Two-step dry oxidation: a wrong solution with constant A, and its repair

1. Model

At fixed oxygen pressure the oxide thickness x is taken to obey the linear-parabolic (Deal–Grove) law, with the coefficients of the instantaneous temperature T(t):

dx/dt = B/(2x + A), x(0) = x₀ ≥ 0. (1)

A and B are positive and piecewise continuous in time, so x increases. The parabolic constant B and the linear constant B/A follow Arrhenius laws. With k the Boltzmann constant, T in kelvin and u = (1/T − 1/T₁)/k,

B = B₁ exp(−Eₚu), B/A = (B₁/A₁) exp(−Eₗu). (2)

For constant A, a step that starts at thickness y and accumulates g = ∫B dt ends at the positive root of x² + Ax = y² + Ay + g:

X(A, y, g) = √[(y + A/2)² + g] − A/2. (3)

Cycle: from x₀ = 10 nm, oxidize for t₁ = 7200 s at 900 °C (T₁), then for t₂ = 3600 s at 1050 °C (T₂). The temperature change takes no time. Subscripts 1 and 2 label the steps.

Assumed parameters of a model silicon surface: B₁ = 1.5 nm²/s, A₁ = 300 nm, Eₚ = 1.2 eV, Eₗ = 2.0 eV. All thicknesses below are results of this model.

2. The attempt (wrong)

"B and B/A both rise on heating, so their ratio A can be kept at A₁. Then (1) reads

d(x² + Ax)/dt = B with A = A₁ throughout. (W)

From (2), B₂ = 5.76 nm²/s, so the time integral of B is G = B₁t₁ + B₂t₂ = 3.15 × 10⁴ nm². The final thickness is w = X(A₁, x₀, G) = 89.0 nm."

This value is wrong.

3. The symptom

Omit the cold step and run the hot step alone. It is isothermal, so (3) applies. Dividing the two laws (2) at T₂ gives A₂ = 122 nm, and

X(A₂, x₀, B₂t₂) = 99.5 nm.

This exceeds w. But the cold step adds oxide, and X increases with the starting thickness y. The full cycle must therefore end thicker than the hot step alone. The attempt has an extra oxidation step making the oxide thinner.

4. The faulty line

It is (W). The quotient of the laws (2) is

A = A₁ exp[(Eₗ − Eₚ)u].

A is independent of temperature if and only if Eₗ = Eₚ. Here Eₗ > Eₚ, so A falls on heating. Keeping A₁ makes the linear constant of the hot step too small by the factor A₁/A₂ = 2.45.

For a smoothly varying A, the product rule and (1) give

d(x² + Ax)/dt = B + x dA/dt.

Line (W) drops the last term. In the two-step cycle that term becomes a jump of x² + Ax by (A₂ − A₁)x₁, where x₁ is the thickness at the temperature change.

5. Mended derivation

Take any cycle, with G = ∫B(T(t)) dt. Multiply (1) by 2x + A and integrate, leaving A under the integral. The final thickness x satisfies

x² − x₀² + ∫A (dx/dt) dt = G. (4)

Let Amin ≤ A(T(t)) ≤ Amax. Since dx/dt > 0,

Amin(x − x₀) ≤ ∫A (dx/dt) dt ≤ Amax(x − x₀).

Insert this in (4):

x² + Amin x ≤ x₀² + Amin x₀ + G,
x² + Amax x ≥ x₀² + Amax x₀ + G.

Each left side increases with x for x > 0. Hence

X(Amax, x₀, G) ≤ x ≤ X(Amin, x₀, G). (5)

The final thickness lies between the positive roots of x² + Ax = x₀² + Ax₀ + G, with A = Amax for the lower bound and A = Amin for the upper. The proof uses (1) and the positivity of A and B, so it covers ramps and any number of steps. For constant A the bounds coincide.

For the two-step cycle, apply (3) to each step in turn:

x₁ = X(A₁, x₀, B₁t₁) = 40.8 nm,
x₂ = X(A₂, x₁, B₂t₂) = 115.3 nm.

With Amax = A₁ and Amin = A₂, the bounds (5) read

89.0 nm ≤ x₂ ≤ 130.2 nm.

The attempt reported the lower bound as the answer.

6. Size of the error

For the two steps, (4) becomes

x₂² − x₀² + A₁(x₂ − x₀) − (A₁ − A₂)(x₂ − x₁) = G.

Subtract w² − x₀² + A₁(w − x₀) = G and factor:

x₂ − w = (A₁ − A₂)(x₂ − x₁)/(x₂ + w + A₁) = 26 nm.

The wrong thickness is 23 % below x₂. Freezing A at A₂ instead gives the upper bound, 13 % above x₂.

Running the hot step first leaves G and both bounds unchanged, yet two applications of (3) give 120.3 nm, which exceeds x₂. No single constant A in X(A, x₀, G) reproduces both orders: G and the range of A fix the bounds, and the order of the steps moves the thickness between them.

How far does the attempt go wrong as Eₗ rises above Eₚ? The plot shows the final thickness against Eₗ, with Eₚ = 1.2 eV, A₁, B₁, x₀ and the times and temperatures of the steps held fixed, so that w stays at 89.0 nm. At Eₗ = Eₚ both orders and both bounds coincide; for larger Eₗ the two orders separate between the widening bounds, and at the assumed 2.0 eV even the hot step alone has overtaken w.

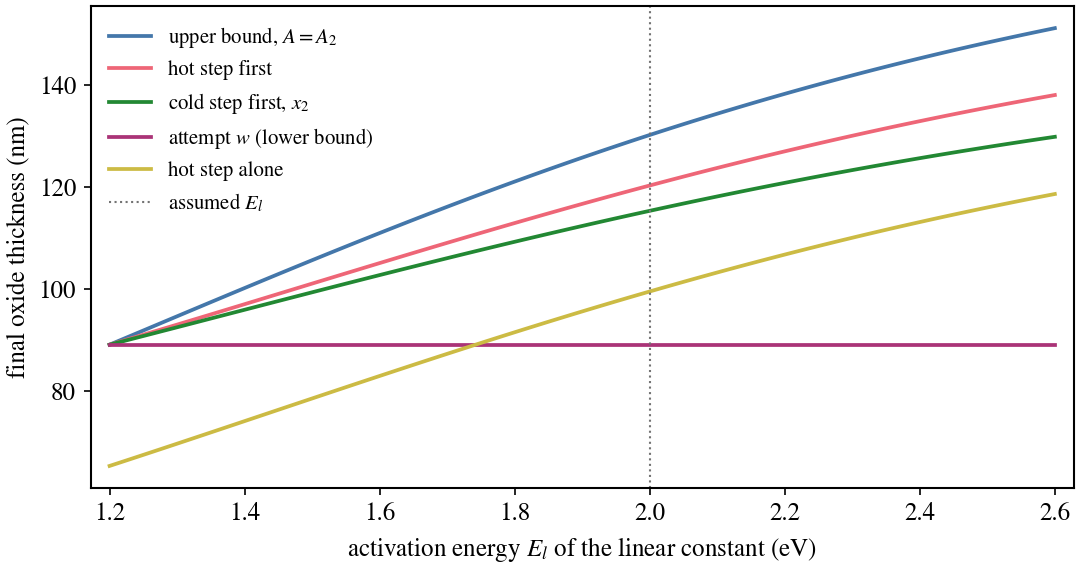

